# Oxidiser depletion beneath a wafer: from surface kinetics to the Lambert W function

I want the permanganate concentration $C(x)$ in the slurry gap, where $x$ is the distance travelled from the leading edge of the wafer. The surface consumes permanganate through a chemical step followed by a mechanical one. I first derive the flux from these two steps, then insert it in a balance along the gap.

## Premises and conventions

1. The gap has constant height $h$. The slurry has constant density and moves in the $+x$ direction with constant height-averaged speed $U>0$.
2. The slurry is well mixed across the height, so $C$ depends on $x$ but not on the height coordinate $z$. Diffusion and dispersion along $x$ are left out of the model.
3. Everything is stationary, and the wafer does not rotate. The slurry enters with concentration $C_0>0$ at $x=0$.
4. Permanganate is consumed at the wafer surface alone, by oxidation of bare sites. The pad, the abrasive and the dissolved products consume none.
5. Abrasion removes oxidised material and exposes bare sites. The constants $k_1>0$ and $k_2>0$ are the same at all points of the wafer.

I count both surface steps in moles of permanganate per area and time. Thus $k_1$ is a velocity, while $k_2$ is a molar flux: the permanganate equivalent of the oxidised material that abrasion would remove from a fully oxidised surface. If each formula unit of silicon carbide removed costs $\nu$ permanganate ions, the molar removal flux is $J/\nu$. A constant $\nu$ therefore cancels from every ratio of removal rates.

## The surface flux

Let $\theta$ be the oxidised fraction of the surface. Oxidation takes place on the bare fraction $1-\theta$ and consumes $k_1C(1-\theta)$. Abrasion acts on the oxidised fraction and clears $k_2\theta$. If $\Gamma$ is the permanganate needed per area to oxidise a bare surface completely, the site balance is

$$
\Gamma\frac{d\theta}{dt}=k_1C(1-\theta)-k_2\theta .
$$

In the stationary state the left side is zero, hence

$$
\theta=\frac{k_1C}{k_2+k_1C}. \tag{1}
$$

The permanganate flux into the surface equals the clearing rate $k_2\theta$:

$$
J(C)=\frac{k_1k_2C}{k_2+k_1C},
\qquad
\frac1J=\frac1{k_1C}+\frac1{k_2}. \tag{2}
$$

The second form shows two resistances in series. They are equal at the concentration

$$
a=\frac{k_2}{k_1}, \tag{3}
$$

and with it the flux becomes $J=k_1aC/(a+C)$.

## The balance along the gap

I take a slice of the gap between $x$ and $x+\Delta x$, with width $b$ across the flow. Let $u(z)$ be the local slurry speed. Because $C$ does not depend on $z$, the permanganate entering per unit time is

$$
b\int_0^h u(z)\,C(x)\,dz=b\,h\,U\,C(x).
$$

The outflow has the same form at $x+\Delta x$, and the wafer takes up $J\,b\,\Delta x$ to first order in $\Delta x$. In the stationary state inflow equals outflow plus uptake. Dividing by $b\,\Delta x$ and letting $\Delta x\to0$ gives

$$
Uh\frac{dC}{dx}=-\frac{k_1aC}{a+C},
\qquad C(0)=C_0. \tag{4}
$$

I now scale with

$$
\lambda=\frac{Uh}{k_1},\qquad s=\frac{x}{\lambda},\qquad c=\frac Ca,\qquad c_0=\frac{C_0}{a},
$$

where $\lambda$ is a length. Equation (4) turns into

$$
\frac{dc}{ds}=-\frac{c}{1+c},\qquad c(0)=c_0. \tag{5}
$$

## Integration

Before dividing by $c$ I need to know that it does not vanish. The right side of (5) is continuously differentiable for $c>-1$, so solutions are unique there. Since $c=0$ is itself a solution, a solution that starts at $c_0>0$ cannot reach zero at finite $s$. It stays positive, and by (5) it decreases.

Separating the variables and integrating from the leading edge gives

$$
\int_{c}^{c_0}\frac{1+v}{v}\,dv=s,
$$

$$
\ln\frac{c_0}{c}+c_0-c=s. \tag{6}
$$

I collect the terms in $c$ on one side and exponentiate:

$$
c+\ln c=c_0+\ln c_0-s
\quad\Longrightarrow\quad
c\,e^{c}=c_0\,e^{c_0-s}. \tag{7}
$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. For $z>0$ a real solution $w$ of $we^w=z$ must be positive, and $we^w$ increases from zero without bound for $w>0$. The real solution is therefore unique and belongs to the principal branch. The right side of (7) is positive, so $c=W(c_0e^{c_0-s})$. Restoring the units,

$$
\boxed{\,C(x)=a\,W\!\left(\frac{C_0}{a}\exp\!\left[\frac{C_0}{a}-\frac{k_1x}{Uh}\right]\right),\qquad a=\frac{k_2}{k_1}\,} \tag{8}
$$

I check this by differentiation. From $We^W=z$ follows $W'(z)=W/[z(1+W)]$. The argument in (8) obeys $dz/dx=-z/\lambda$, so

$$
\frac{dC}{dx}=-\frac a\lambda\frac{W}{1+W}
=-\frac{k_1}{Uh}\frac{aC}{a+C},
$$

which is (4). At $x=0$ the argument is $c_0e^{c_0}$, whose $W$ is $c_0$, so the entry condition holds as well.

## The two limiting laws

**Dilute feed.** Equation (5) gives $d(\ln c)/ds=-1/(1+c)$. Because $0<c\le c_0$, this slope lies between $-1$ and $-1/(1+c_0)$. Integration yields

$$
e^{-s}\le\frac{C}{C_0}\le e^{-s/(1+c_0)}. \tag{9}
$$

For $c_0\to0$ at fixed $s$ both bounds tend to $e^{-s}$. The result is exponential depletion, $C=C_0e^{-k_1x/(Uh)}$, governed by the chemical constant.

**Concentrated feed.** Here I keep $\sigma=s/c_0=k_2x/(UhC_0)$ fixed and write $y=C/C_0$. Equation (6) becomes

$$
y-(1-\sigma)=\frac{1}{c_0}\ln\frac1y .
$$

The right side is not negative, because $y\le1$. Hence $y\ge1-\sigma$, and for $0\le\sigma<1$

$$
0\le y-(1-\sigma)\le\frac1{c_0}\ln\frac1{1-\sigma}. \tag{10}
$$

For $c_0\to\infty$ the upper bound vanishes. The result is linear depletion, $C=C_0-k_2x/(Uh)$, governed by the mechanical constant. For $\sigma\ge1$ I use that $y$ decreases with $\sigma$: its limit cannot exceed $1-\sigma'$ for any $\sigma'<1$, so it is zero.

Both limiting laws are lower bounds on $C$ at any finite $c_0$, by (9) and (10). The surface takes up permanganate more slowly than either step would allow by itself.

**Far downstream.** From the definition of $W$, $W(z)/z=e^{-W(z)}$, which tends to 1 as $z\to0$. For $s\to\infty$ at fixed $c_0$ this gives

$$
\frac{C(x)}{C_0\,e^{C_0/a}\,e^{-x/\lambda}}\to1 .
$$

The tail is exponential with the same decay length $\lambda$ as in the dilute case, but its amplitude is raised by the factor $e^{C_0/a}$.

## Distance, uniformity and slurry speed

Equation (6) already gives the distance at which a chosen concentration is reached:

$$
x(C)=\frac{Uh}{k_1}\left[\ln\frac{C_0}{C}+\frac{C_0-C}{a}\right]. \tag{11}
$$

If $C_0>a$, the two surface resistances become equal at $x_a=\lambda(\ln c_0+c_0-1)$. Upstream of $x_a$ the mechanical resistance is the larger one, downstream the chemical resistance.

The local removal rate relative to its value at the leading edge is

$$
\frac{J(x)}{J(0)}=\frac{c}{c_0}\,\frac{1+c_0}{1+c}. \tag{12}
$$

For $x>0$ I have $c<c_0$, so the second factor exceeds 1. The removal rate falls by a smaller fraction than the concentration does.

Suppose I require $J(L)/J(0)=r$ after a path $L$, with $0<r<1$. Solving (12) for the concentration at the end of the path gives

$$
c_r=\frac{r\,c_0}{1+(1-r)c_0},
$$

and (11) then fixes the slurry speed:

$$
U_r=\frac{k_1L}{h\left[\ln(c_0/c_r)+c_0-c_r\right]}. \tag{13}
$$

## Total consumption under a circular wafer

For a disc of diameter $d$ I add the premise that neighbouring streams, all parallel to $x$, exchange no permanganate. Each stream enters with $C_0$ at its own point of the leading edge. A stream at lateral distance $y_\perp$ from the centre line runs under a chord of length $\ell=\sqrt{d^2-4y_\perp^2}$. Its loss is the difference between inflow and outflow, so the total consumption is

$$
\dot N=Uh\int_{-d/2}^{d/2}\left[C_0-C(\ell)\right]dy_\perp .
$$

The supply is $UhdC_0$. With $y_\perp=(d/2)\sin\varphi$ the chord is $\ell=d\cos\varphi$, and the consumed fraction of the supply is

$$
\eta=\frac{\dot N}{UhdC_0}=\int_0^{\pi/2}\left[1-\frac{C(d\cos\varphi)}{C_0}\right]\cos\varphi\,d\varphi . \tag{14}
$$

I can count the same loss over the surface. At a distance $x$ from their entry points, the streams still under the wafer are those with $\ell>x$, and together they have the width $\sqrt{d^2-x^2}$. Therefore

$$
\dot N=\int_0^d J\big(C(x)\big)\sqrt{d^2-x^2}\,dx, \tag{15}
$$

which must agree with (14).

## Numerical illustration: permanganate under a 150 mm silicon carbide wafer

I take a model silicon carbide wafer of diameter $d=$ 150 mm, fed with permanganate at $C_0=$ 50 mol/m³. The remaining parameters are assumed:

- gap height $h=$ 0.02 mm;
- mean slurry speed $U=$ 10 mm/s;
- chemical constant $k_1=$ 0.004 mm/s;
- mechanical constant $k_2=$ 8 × 10⁻⁵ mol/(m² s).

The results belong to this model. From the parameters I get $a=$ 20 mol/m³, $c_0=$ 2.50 and $\lambda=$ 50 mm. At the end of the central diameter, $s=d/\lambda=$ 3.

Along that diameter, (8) and the two limiting laws give these concentrations in mol/m³:

| $x$ (mm) | Lambert W | linear law | exponential law |
|---:|---:|---:|---:|
| 0 | 50 | 50 | 50 |
| 50 | 36.4 | 30 | 18.4 |
| 100 | 24.4 | 10 | 6.77 |
| 150 | 14.6 | 0 | 2.49 |

The linear law empties the gap at $x=UhC_0/k_2=$ 125 mm, before the trailing edge, so I set its last entry to zero. The full solution leaves 29.2 % of the feed concentration there. The surface resistances become equal at $x_a=$ 121 mm, which also lies under the wafer.

How closely does either limiting law follow the full depletion profile under this wafer? The plot shows $C(x)$ from (8) and the two laws along the central diameter, with $C_0=$ 50 mol/m³, $h=$ 0.02 mm, $U=$ 10 mm/s, $k_1=$ 0.004 mm/s and $k_2=$ 8 × 10⁻⁵ mol/(m² s) held fixed. Beyond the leading edge the full solution lies well above both laws; the linear law is the nearer one at first, but it drops below the exponential law shortly before it reaches zero.

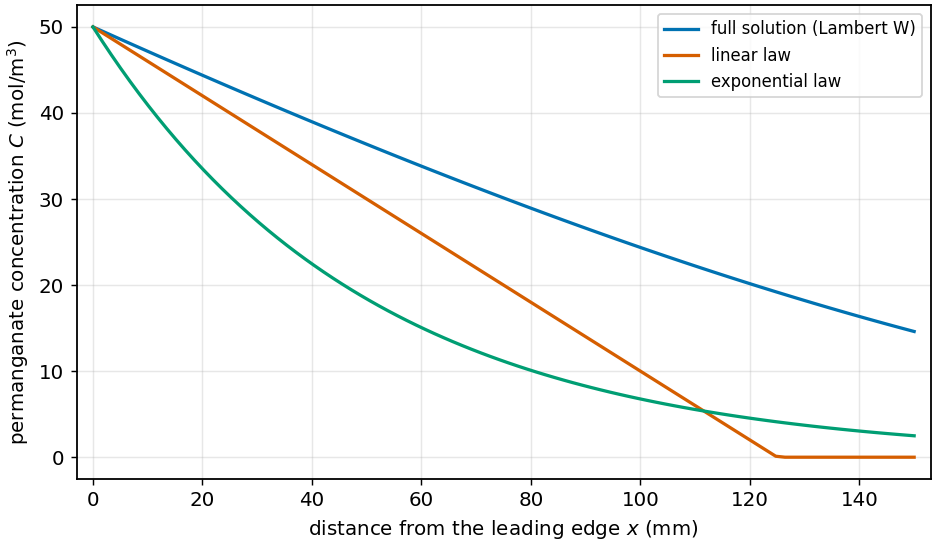

By (1), the oxidised fraction of the surface falls from 0.714 at the leading edge to 0.422 at the trailing edge. The flux falls from 5.71 × 10⁻⁵ to 3.38 × 10⁻⁵ mol/(m² s), a ratio of 0.591. With constant $\nu$, this is also the ratio of the local removal rates.

To raise the ratio to $r=$ 0.9 along the same diameter, with the other parameters unchanged, (13) requires $U_r=$ 29.2 mm/s.

For the whole disc at the original speed, (14) gives $\eta=$ 57.8 %, and (15) gives the same value. The model wafer consumes $\dot N=$ 8.66 × 10⁻⁷ mol/s of permanganate, a mean flux over its area of 4.90 × 10⁻⁵ mol/(m² s).